\section*{How much extra voltage does an eroded focus ring need?}

I have a wafer surrounded by a silicon carbide focus ring. When the ring was new, its top surface was flush with the top surface of the wafer. It has since eroded evenly, and its surface now lies $\delta=0.2\ \mathrm{mm}$ below the wafer surface.

The sheath over the wafer is $s_w=3\ \mathrm{mm}$ thick and carries a steady voltage $V_w=500\ \mathrm{V}$. The ring has its own dc bias, and its surface sits at the potential of its bias electrode. Please take the plasma density, the electron temperature and the ion species to be the same over both surfaces, and assume that changing the ring bias alters neither the plasma nor the wafer voltage. The ions are singly charged and cross the sheath without collisions.

What sheath voltage $V_r$ does the ring need so that the sheath edge is level across wafer and ring? The ring sheath must be thicker by $\delta$. Should I therefore raise the voltage in proportion to the thickness, which would add $33.3\ \mathrm{V}$?

\section*{Answer}

You need more than that: $V_r=544.9\ \mathrm{V}$, which is $44.9\ \mathrm{V}$ above the wafer's sheath voltage. At fixed ion current, the voltage across a Child-law sheath grows as the $4/3$ power of its thickness, not in proportion to it.

\subsection*{1. Sheath voltage and thickness}

Treat each sheath as one-dimensional. Let $x$ run from the sheath edge, at $x=0$, down to the solid surface, at $x=s$. Set the potential to zero at the edge and write it as $-U(x)$, so that $U$ is positive inside the sheath and $U(s)=V$. Both $V_w$ and $V_r$ are thus positive numbers, and the surfaces sit at $-V_w$ and $-V_r$.

The Child-law premises are that the sheath contains no electrons, that the field vanishes at its edge, and that the ions' entry energy is dropped beside $eU$. An ion of mass $M$ then has the speed
\begin{equation}
v=\sqrt{\frac{2eU}{M}} .
\end{equation}
The ion current density $J$ is the same at every $x$, so the charge density is $J/v$. Poisson's equation becomes
\begin{equation}
\frac{d^2U}{dx^2}=\frac{J}{\varepsilon_0 v}=\kappa\,U^{-1/2},
\qquad
\kappa=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}} .
\end{equation}
Multiply by $dU/dx$ and integrate from the edge, where $U$ and $dU/dx$ are both zero:
\begin{equation}
\frac12\left(\frac{dU}{dx}\right)^2=2\kappa\,U^{1/2}
\quad\Longrightarrow\quad
\frac{dU}{dx}=2\kappa^{1/2}U^{1/4} .
\end{equation}
Separating the variables and integrating once more gives
\begin{equation}
\frac43\,U^{3/4}=2\kappa^{1/2}x
\quad\Longrightarrow\quad
U(x)=\left(\frac{9\kappa}{4}\right)^{2/3}x^{4/3} .
\end{equation}
At the surface, $x=s$ and $U=V$, so
\begin{equation}
V=\left(\frac{9\kappa}{4}\right)^{2/3}s^{4/3} .
\end{equation}

\subsection*{2. The ring voltage}

The current entering a sheath is $J=e n_s u_B$, where $n_s$ is the ion density at the sheath edge and $u_B=\sqrt{k_BT_e/M}$ is the Bohm speed. You specified equal density, electron temperature and ion species, so $J$ is the same over wafer and ring. Hence $\kappa$ is the same too, and it cancels when the two voltages are divided:
\begin{equation}
\frac{V_r}{V_w}=\left(\frac{s_r}{s_w}\right)^{4/3} .
\end{equation}
The edges are level when the ring sheath spans the wafer's sheath thickness plus the recess, $s_r=s_w+\delta$. Therefore
\begin{equation}
V_r=V_w\left(1+\frac{\delta}{s_w}\right)^{4/3} .
\end{equation}

\subsection*{3. Your numbers}

The required ring sheath thickness is
\begin{equation}
s_r=3\ \mathrm{mm}+0.2\ \mathrm{mm}=3.2\ \mathrm{mm},
\end{equation}
and the required voltage is
\begin{equation}
V_r=500\ \mathrm{V}\times
\left(\frac{3.2\ \mathrm{mm}}{3\ \mathrm{mm}}\right)^{4/3}
=544.9\ \mathrm{V} .
\end{equation}
The difference is
\begin{equation}
\Delta V=V_r-V_w=44.9\ \mathrm{V} .
\end{equation}
Both sheath edges are at the same potential, so the ring surface must be biased $44.9\ \mathrm{V}$ \emph{more negative} than the wafer surface.

\subsection*{4. Why the proportional estimate falls short}

Proportional scaling uses the mean field in the wafer sheath, $V_w/s_w=166.7\ \mathrm{V/mm}$. The added layer, however, lies at the bottom of the sheath, where the field is stronger. Differentiating $U\propto x^{4/3}$ gives the field magnitude at the wafer surface:
\begin{equation}
E_w=\frac{4V_w}{3s_w}=222.2\ \mathrm{V/mm} .
\end{equation}
At the lowered ring surface it is
\begin{equation}
E_r=\frac{4V_r}{3s_r}=227.1\ \mathrm{V/mm} .
\end{equation}
The field rises steadily between these two depths, so the voltage across the added layer must satisfy
\begin{equation}
E_w\delta<\Delta V<E_r\delta .
\end{equation}
The two bounds are $44.4\ \mathrm{V}$ and $45.4\ \mathrm{V}$. The computed $\Delta V$ lies between them, while your estimate lies below the lower one.

The extra ring voltage $V_r-V_w$ is plotted against the recess $\delta$, by the Child law and by your proportional estimate, with the wafer sheath held at $s_w=3\ \mathrm{mm}$ and $V_w=500\ \mathrm{V}$. The proportional estimate is too low at every nonzero recess, and the shortfall in volts grows as the ring erodes.

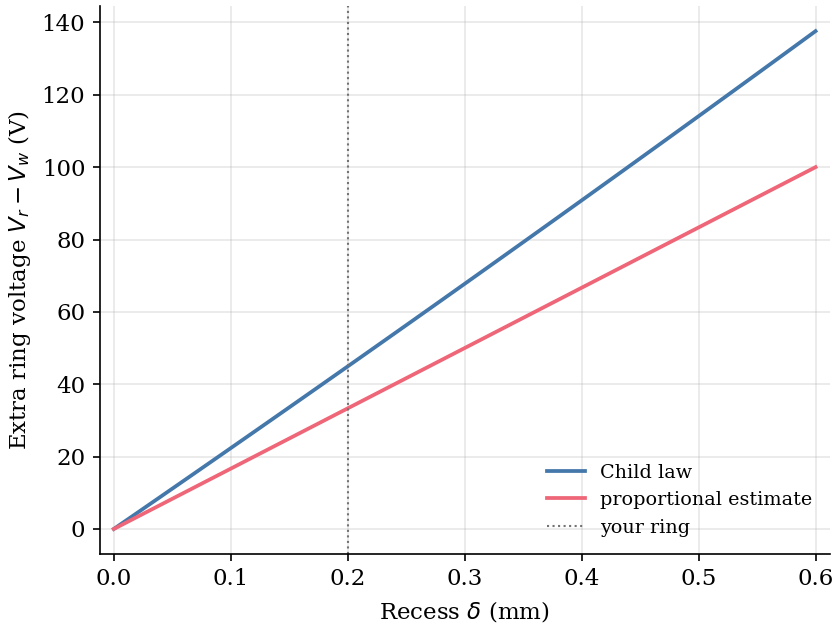

You can also turn the mismatch into a height. At fixed $J$, the thickness varies as $V^{3/4}$. With your proportional voltage of $533.3\ \mathrm{V}$, the ring sheath would be
\begin{equation}
s_p=s_w\left(\frac{533.3\ \mathrm{V}}{500\ \mathrm{V}}\right)^{3/4}
=3.149\ \mathrm{mm}
\end{equation}
thick. Its edge would lie $0.051\ \mathrm{mm}$ below the wafer's sheath edge. With no correction at all, $V_r=V_w$, the two sheaths have equal thickness and the edge over the ring is low by the full $0.2\ \mathrm{mm}$.

\subsection*{5. What the correction does}

With the corrected voltage, $U(x)$ is the same function over wafer and ring, measured from the same level edge. At every height from that edge down to the wafer plane, the two one-dimensional profiles have equal potentials. They therefore give no sideways field there to tilt the ions.

Below the wafer plane, the profile over the ring continues from $-V_w$ to $-V_r$. If the exposed side of the wafer is at $-V_w$, it does not match that profile, so the small step itself needs a two-dimensional calculation.

The correction also changes the ion energy at the ring. By energy conservation, ions reach the wafer with $eV_w=500\ \mathrm{eV}$ and the ring with $eV_r=544.9\ \mathrm{eV}$.

If the ring erodes further while the wafer sheath stays the same, the voltage needed rises at the rate
\begin{equation}
\frac{dV_r}{d\delta}
=\frac{4V_w}{3s_w}\left(1+\frac{\delta}{s_w}\right)^{1/3}
=E_r .
\end{equation}
At the present depth, each further $0.01\ \mathrm{mm}$ of erosion therefore calls for about $2.3\ \mathrm{V}$ more negative bias on the ring.